Clifford representations, the parity anomaly and the valley Hall response

Spacetime has D ≥ 2 dimensions and the metric η = diag(+1, −1, …, −1). Gamma matrices are finite complex matrices obeying

γ^α γ^β + γ^β γ^α = 2η^αβ,  α, β = 0, …, D − 1.

A representation is irreducible if no proper nonzero subspace is invariant under all the matrices. Two representations are equivalent if one similarity transformation relates them. The Pauli matrices satisfy σ₁σ₂ = iσ₃.

The electron has charge −e with e > 0. The axes are right-handed, and the Hall conductivity is defined by j_x = σ_xy F_y, where j is the sheet current density and F the electric field. All transport results refer to noninteracting electrons without disorder, at zero temperature and to first order in a slowly switched-on field.

Problem 1. Even dimensions

Show that for D = 2N there is one irreducible representation up to equivalence, and find its size.

Solution. Put Γ_j = iγ^j for j = 1, …, D − 1 and Γ_D = γ^0. These matrices anticommute with one another and square to 1. Pair them into

f_j = (Γ_(2j−1) + iΓ_(2j))/2,  f_j⁺ = (Γ_(2j−1) − iΓ_(2j))/2,  j = 1, …, N.

Their anticommutators are those of N fermion modes:

{f_j, f_l⁺} = δ_jl,  {f_j, f_l} = {f_j⁺, f_l⁺} = 0.  (1)

Take any nonzero vector and apply f₁, …, f_N in turn, skipping each one that would give zero. The result is a nonzero vector |0⟩ annihilated by every f_j. Acting on it with each f_j⁺ once or not at all gives 2^N vectors. None vanishes, because the corresponding f_j lead back to ±|0⟩. They are linearly independent, because they have different lists of eigenvalues of the commuting operators f_j⁺f_j.

By (1) their span is invariant, so in an irreducible representation it is the whole space. The relations (1) also fix every matrix element in this basis. Any two irreducible representations are therefore equivalent and have size 2^N.

For existence, take Kronecker products of N factors. Let Γ_(2j−1) have σ₃ in the first j − 1 places, σ₁ in place j and unit matrices after it, and let Γ_(2j) have σ₂ in place of σ₁. These matrices anticommute and square to 1. They are irreducible, since every nonzero invariant subspace has been shown to contain 2^N independent vectors.

Problem 2. Odd dimensions

Show that for D = 2N + 1 there are two inequivalent irreducible representations, both of size 2^N.

Solution. Define

X = (−i)^N Γ₁Γ₂⋯Γ_(2N),  Z = XΓ_(2N+1).

A product of l distinct generators has the square (−1)^(l(l−1)/2), so X² = Z² = 1. Each generator commutes with itself and anticommutes with the other 2N factors of Z. Hence Z commutes with all generators, and in an irreducible representation Schur's lemma gives Z = τ with τ = ±1. It follows that

Γ_(2N+1) = τX.  (2)

The last generator is thus a multiple of the product of the others. A subspace invariant under the first 2N is invariant under all, so the first 2N form the irreducible representation of Problem 1.

Conversely, X anticommutes with each of the first 2N generators, so (2) defines a representation for either sign. A similarity transformation cannot change the number Z, and the two are inequivalent. In every dimension the irreducible size is therefore 2^floor(D/2), with one class for even D and two classes for odd D.

Problem 3. Reflection and time reversal in 2+1 dimensions

Construct the Dirac Hamiltonian for both classes in D = 3. Find how its mass term behaves under the reflection x → −x and under time reversal.

Solution. The irreducible matrices have size 2. The choice

γ^0 = σ₃,  γ^1 = iτσ₂,  γ^2 = −iσ₁

gives Z = iγ^0γ^1γ^2 = τ. Insert a plane wave of wave vector k into (iħγ^α ∂_α − mc)ψ = 0, with x^0 = ct, and multiply by cγ^0. The Hamiltonian is

H_τ(k; m) = ħc(τk_x σ₁ + k_y σ₂) + Mσ₃,  M = mc²,  (3)

where m may have either sign. Its eigenvalues are νE, with ν = ±1 and E = √(ħ²c²k² + M²).

The reflection reverses k_x and acts on the spinor with a constant unitary matrix U. To restore the kinetic term, U must anticommute with σ₁ and commute with σ₂. This fixes U = σ₂ up to a phase, and σ₂ anticommutes with σ₃. Therefore

σ₂ H_τ(−k_x, k_y; m) σ₂ = H_τ(k; −m).  (4)

Time reversal combines k → −k with complex conjugation and a constant unitary matrix. Since σ₂ is imaginary while σ₁ and σ₃ are real, H_τ(−k; m)* = H_τ(−k_x, k_y; m). The same matrix is required again:

σ₂ H_τ(−k; m)* σ₂ = H_τ(k; −m).  (5)

The two-component mass term is odd under both operations. Equation (3) also gives

H_τ(−k; m)* = H_(−τ)(k; m),  σ₂ H_τ(k; m) σ₂ = H_(−τ)(k; −m).  (6)

By the first relation, a pair of fields with opposite τ and equal m is invariant under a time reversal that exchanges them. By the second, reversing τ is equivalent to reversing m.

Problem 4. The transverse velocity

For m ≠ 0, find the velocity along x that a field F_y induces in a state of band ν.

Solution. Write H = q·σ with q = (τħck_x, ħck_y, M), so that |q| = E. Represent the field by a uniform, time-dependent vector potential. It then enters through dk_y/dt = −eF_y/ħ. The Heisenberg equation for n = ⟨σ⟩ is

ħ dn/dt = 2q × n.

Put n = νq/E + δn, where δn is of first order in F_y and is perpendicular to q because |n| = 1. The time derivative of δn is of second order, which leaves νħ d(q/E)/dt = 2q × δn. A vector product with q solves this equation:

δn = −(νħ/(2E³)) q × dq/dt.

Let ∂_x and ∂_y denote derivatives with respect to k_x and k_y. The velocity is v_x = (∂_x q)·n/ħ, and its induced part is

δv_x = (eF_y/ħ) Ω_ν,  Ω_ν = −ν q·(∂_x q × ∂_y q)/(2E³).  (7)

The coefficient Ω_ν is called the Berry curvature of the band. For (3) the triple product equals τħ²c²M, so

Ω_ν = −ντħ²c²M/(2E³).  (8)

Problem 5. The Hall conductivity

Fill all states below the chemical potential μ, measured from the middle of the gap. Find σ_xy.

Solution. The unperturbed velocity ν(∂_x E)/ħ is odd in k_x. A field along y leaves the occupation even in k_x, so this velocity adds nothing to j_x. Multiplying (7) by −e and summing over the occupied states gives

σ_xy = −(e²/ħ) Σ_ν ∫ Ω_ν d²k/(2π)².  (9)

After the angular integration, d²k/(2π)² becomes E dE/(2πħ²c²). By (8), the states of band ν with E₁ < E < E₂ contribute

ντ (e²/2h) M (1/E₁ − 1/E₂).  (10)

For μ in the gap, the lower band is filled from E₁ = |M| to infinity and the upper band is empty. The filled sea gives

σ_xy = −τ sign(m) e²/2h,  |μ| ≤ |m|c².  (11)

For μ > |M|, the upper band adds τ(e²/2h)M(1/|M| − 1/μ), whose first term cancels (11). For μ < −|M|, the lower band is filled from E₁ = |μ| to infinity. Both cases give

σ_xy = −τ sign(m) (e²/2h) |m|c²/|μ|,  |μ| ≥ |m|c².  (12)

In the gap the magnitude is e²/2h, whatever the size of m. Outside it the magnitude is reduced by the factor |m|c²/|μ|. In a given representation the sign is set by sign(m), and the dependence on the product τm agrees with (6).

How much of the half-integer response survives when μ leaves the gap? The figure shows (11) and (12) against μ/(|m|c²) at fixed |m|, for both signs of τm. The plateau at ∓e²/2h ends in a kink at each band edge, beyond which the magnitude falls as 1/|μ|, alike for electrons and holes, and is halved at |μ| = 2|m|c².

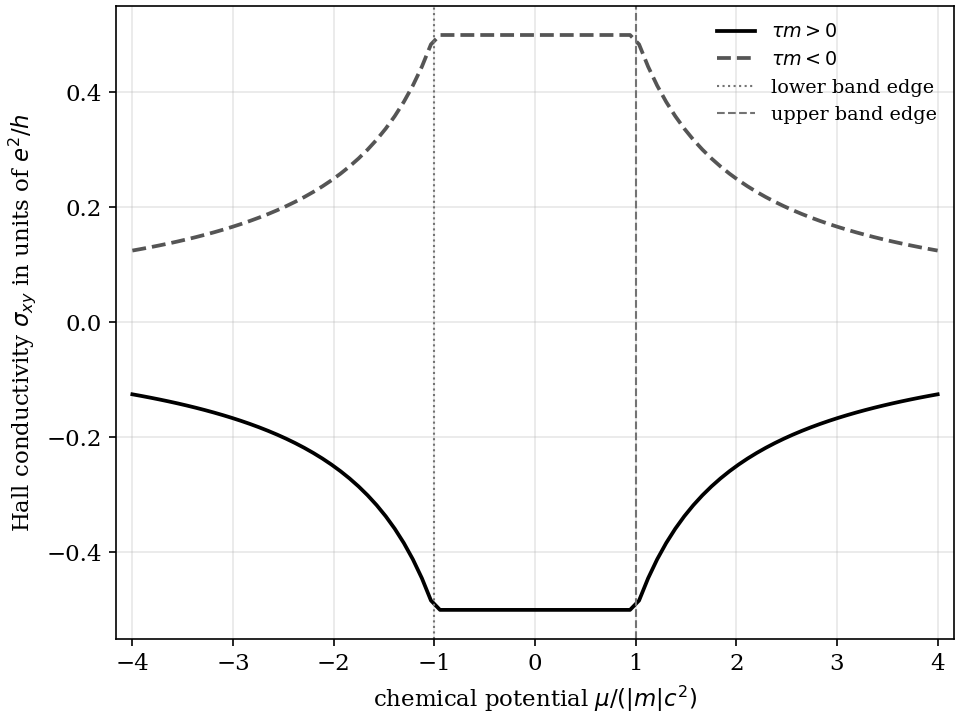

Problem 6. The same half from Landau levels

Recover (11) from the spectrum in a uniform magnetic field B > 0 along z. Define the particle density ρ of the sea as half the difference between the numbers of filled and empty states per unit area, with a cutoff symmetric in energy.

Solution. Replace ħk by the kinetic momentum Π, with [Π_x, Π_y] = −iħeB. The operator b = (Π_x − iΠ_y)/√(2ħeB) obeys [b, b†] = 1. With w = c√(2ħeB), the Hamiltonian for τ = +1 has the diagonal entries M and −M, the upper right entry wb and the lower left entry wb†.

Let |l⟩ be the eigenstates of b†b. For l ≥ 1 the spinors (|l − 1⟩, 0) and (0, |l⟩) span a block with the energies ±√(M² + lw²). The spinor (0, |0⟩) has no partner and has the energy −M. By (6), the unpaired level lies at −τM for either τ.

Each Landau level holds eB/h states per unit area. At μ = 0 the paired levels cancel in ρ, while the unpaired level is filled for τm > 0 and empty for τm < 0. Thus

ρ = τ sign(m) eB/2h.

With μ in a gap, the Středa formula reads σ_xy = −e ∂ρ/∂B at fixed μ. It reproduces (11).

Problem 7. The parity anomaly

(a) Add the term −κk²σ₃ to (3), with κ ≠ 0, and find σ_xy for the filled lower band.

(b) Consider a lattice Hamiltonian with finitely many bands, smooth in k and m. Suppose that its gap closes at m = 0 at a single point, where it takes the form (3). Show that no reflection or time reversal can map it to the same Hamiltonian with −m.

Solution. (a) Now q₃ = M − κk², and (7) gives

Ω₋ = τħ²c²(q₃ − k dq₃/dk)/(2E³) = −(τ/(2k)) d(q₃/E)/dk.

The ratio q₃/E runs from sign(m) at k = 0 to −sign(κ) at infinity. Equation (9) becomes

σ_xy = −τ (e²/2h) [sign(m) + sign(κ)].  (13)

This is an integer multiple of e²/h. The added term is odd under the operations (4) and (5), and its contribution persists as κ → 0 from either side.

(b) By the theorem of Thouless, Kohmoto, Nightingale and den Nijs, filled lattice bands separated from the empty ones by a gap give an integer multiple of e²/h. According to (10), a small disc around the closing point contributes (11) as m → 0. The rest of the Brillouin zone and the other filled bands contribute an amount continuous in m. Let σ_R be its value when first m and then the radius of the disc tend to zero. Then

σ_xy(m → 0±) = σ_R ∓ τe²/2h.

Both limits are integer multiples of e²/h, so σ_R is an odd multiple of e²/2h and cannot vanish.

Reflection and time reversal each reverse the Hall conductivity. If either mapped m to −m, the two limits would be opposite, which requires σ_R = 0. This contradiction is the parity anomaly: the massless equation has both symmetries, but a lattice regularisation with a single two-component cone breaks them.

Problem 8. Two valleys in a model of a MoS₂ layer

Model one layer by a honeycomb lattice of lattice constant a, with one orbital per site, site energies ±Δ/2 and nearest-neighbour hopping −t. The neighbour vectors are (0, a/√3) and (±a/2, −a/(2√3)). Expand to first order about the valleys K_τ = (4πτ/(3a), 0). Add the spin-orbit term λτs(1 − σ₃)/2, where s = ±1 labels the spin along z and 0 < λ < Δ. Taking the resulting cones, extended to all k, as the model, find the charge and valley Hall conductivities in the gap.

Solution. At crystal momentum Q the upper right entry of the Bloch Hamiltonian is −tg, where

g = exp(iQ_y a/√3) + 2 cos(Q_x a/2) exp(−iQ_y a/(2√3)).

This vanishes at K_τ. With Q = K_τ + k, its linear part is g = −(√3 a/2)(τk_x − ik_y). Including the spin-orbit term,

H_τs = ħv(τk_x σ₁ + k_y σ₂) + ((Δ − λτs)/2) σ₃ + λτs/2,  ħv = √3 ta/2.  (14)

Each of the four cones has the form (3), with v in place of c and its centre shifted to λτs/2. The two valleys carry the two inequivalent representations of Problem 2. The mass energy is M_A = (Δ − λ)/2 for τs = +1 and M_B = (Δ + λ)/2 for τs = −1.

All conduction bands begin at Δ/2. The valence bands end at −Δ/2 + λτs, so they are split by 2λ and the common gap is Δ − λ. Time reversal flips both τ and s and preserves τs, so by (6) it is a symmetry of the model.

Let σ(K_τ) be the Hall conductivity of one valley, summed over spin. Define the charge and valley Hall conductivities by

σ_xy = σ(K₊) + σ(K₋),  σ_V = σ(K₊) − σ(K₋).

Both mass energies are positive, so (11) gives σ(K_τ) = −τe²/h. In the gap,

σ_xy = 0,  σ_V = −2e²/h.  (15)

The two valleys carry equal and opposite transverse currents. The four halves cancel in the charge response, as time reversal requires.

Problem 9. The valley Hall response with holes

Give valley τ a hole density p_τ, with its own chemical potential and no transfer between valleys. Find σ_xy and σ_V while the holes occupy the upper valence bands alone.

For numbers, take a = 3.16 Å, the in-plane lattice constant of bulk 2H MoS₂ (compiled value, arXiv:1605.07067). Take the assumed model parameters t = 1.2 eV, Δ = 1.6 eV and λ = 0.08 eV. Evaluate the response for a total density p = 10¹³ cm⁻², first shared equally and then placed entirely in K₊.

Solution. The upper valence band of each valley has τs = +1 and a single spin direction, so p_τ = k_F²/(4π). Measured from the centre of that cone, the chemical potential has the magnitude

E_τ = √(M_A² + 4πħ²v²p_τ).

The lower valence band stays full while E_τ − M_A < 2λ. Since M_A + λ = M_B, this condition is

p_τ < p_max = λM_B/(πħ²v²).

The cone with holes follows (12), with the reduction factor r_τ = M_A/E_τ, and the other cone follows (11). Hence σ(K_τ) = −τ(e²/2h)(1 + r_τ), and

σ_xy = (e²/2h)(r₋ − r₊),  σ_V = −(e²/2h)(2 + r₊ + r₋).  (16)

To first order in the densities, r_τ = 1 − 2πħ²v²p_τ/M_A². To that order the charge response measures the valley imbalance:

σ_xy = (e²/h) πħ²v²(p₊ − p₋)/M_A².

The model parameters give ħv = 3.28 eV Å, M_A = 0.760 eV, M_B = 0.840 eV and p_max = 1.98 × 10¹³ cm⁻². Since p < p_max, (16) applies to both distributions.

With equal sharing, the chemical potential lies 43.3 meV below the valence band top, and r₊ = r₋ = 0.946. The charge Hall conductivity vanishes, and σ_V = -1.946 e²/h.

With all holes in K₊, the chemical potential of that valley lies 84.5 meV below the band top. Then r₊ = 0.900 and r₋ = 1, which gives σ_V = -1.950 e²/h and σ_xy = 0.0500 e²/h. Placing the holes in K₋ instead reverses σ_xy and leaves σ_V unchanged.

These values belong to the model (14). The sea value (15) comes from integrating its cones to infinite k, whereas the changes caused by the holes come from the states with k ≤ k_F. For equal sharing, k_F a = 0.250, and emptying these states lowers the magnitude of the valley Hall conductivity from 2e²/h by 0.054 e²/h.